# Cutting off a winding sum

In a Hückel model of a ring with one π electron per site, the energy $E(f)$ depends on the magnetic flux $f$ through the ring, in units of $h/e$. It can be written as a sum of terms in $\cos 2\pi sf$, where $s$ counts windings round the ring. The curvature $E''(0)$ is then a sum over $s$, cut off at some largest winding.

**Exercise.** Replace the result at cutoff 2 by the mean of the results at cutoffs 1 and 2. For which rings does this reduce the error? For which ring is some such averaging indispensable, however high the cutoff?

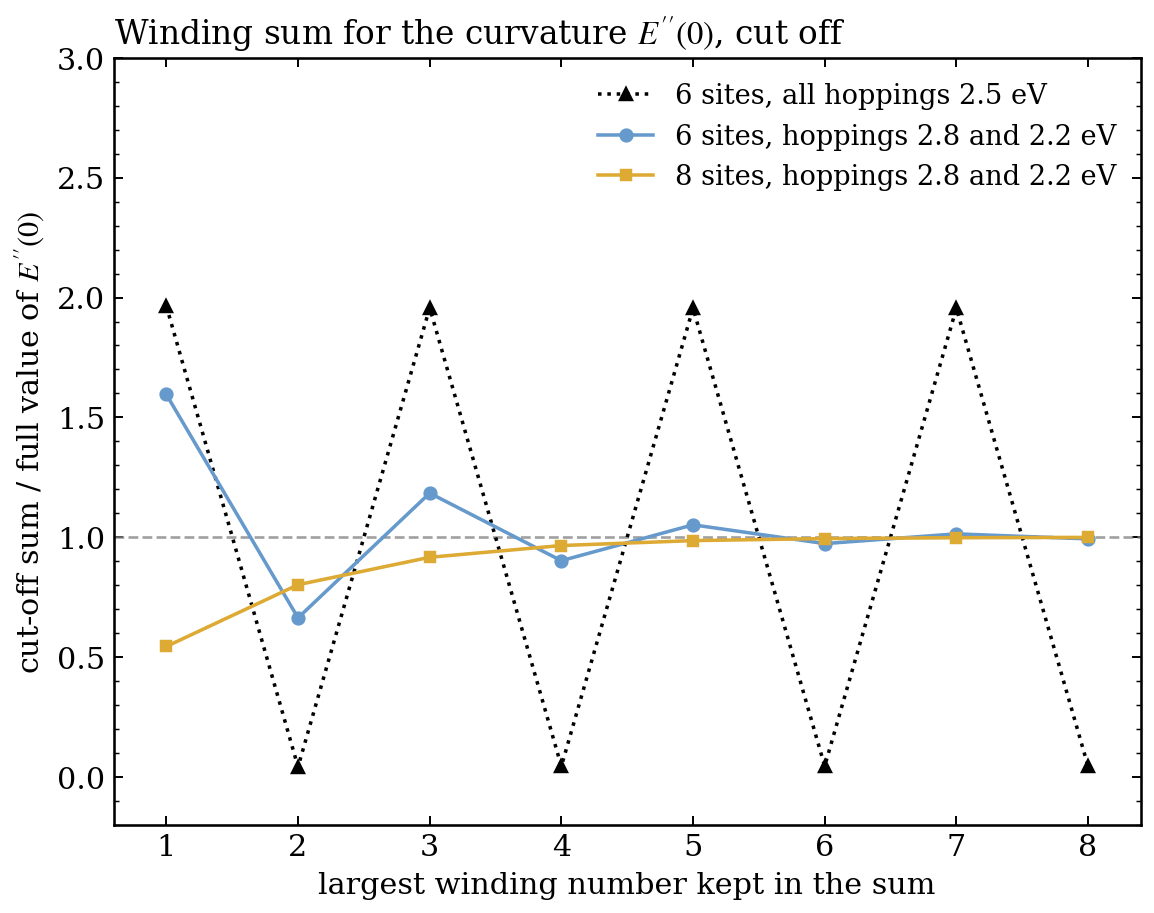

**Solution.** For the black triangles, the mean is $(1.96+0.04)/2=1.00$. For the blue circles, it is $(1.60+0.66)/2=1.13$, so the error falls from 0.34 to 0.13. The yellow squares climb towards 1 from below, so averaging brings back the poorer value and increases the error.

Averaging is indispensable for the uniform hexagon: its swings don't shrink. Its $E(f)$ has a kink at $f=1/2$, where levels cross, so its harmonics fall only as $1/s^2$. Differentiating twice multiplies them by $s^2$, leaving terms of nearly constant size and alternating sign. Unequal hoppings open a gap there, smooth the kink and make the sum converge.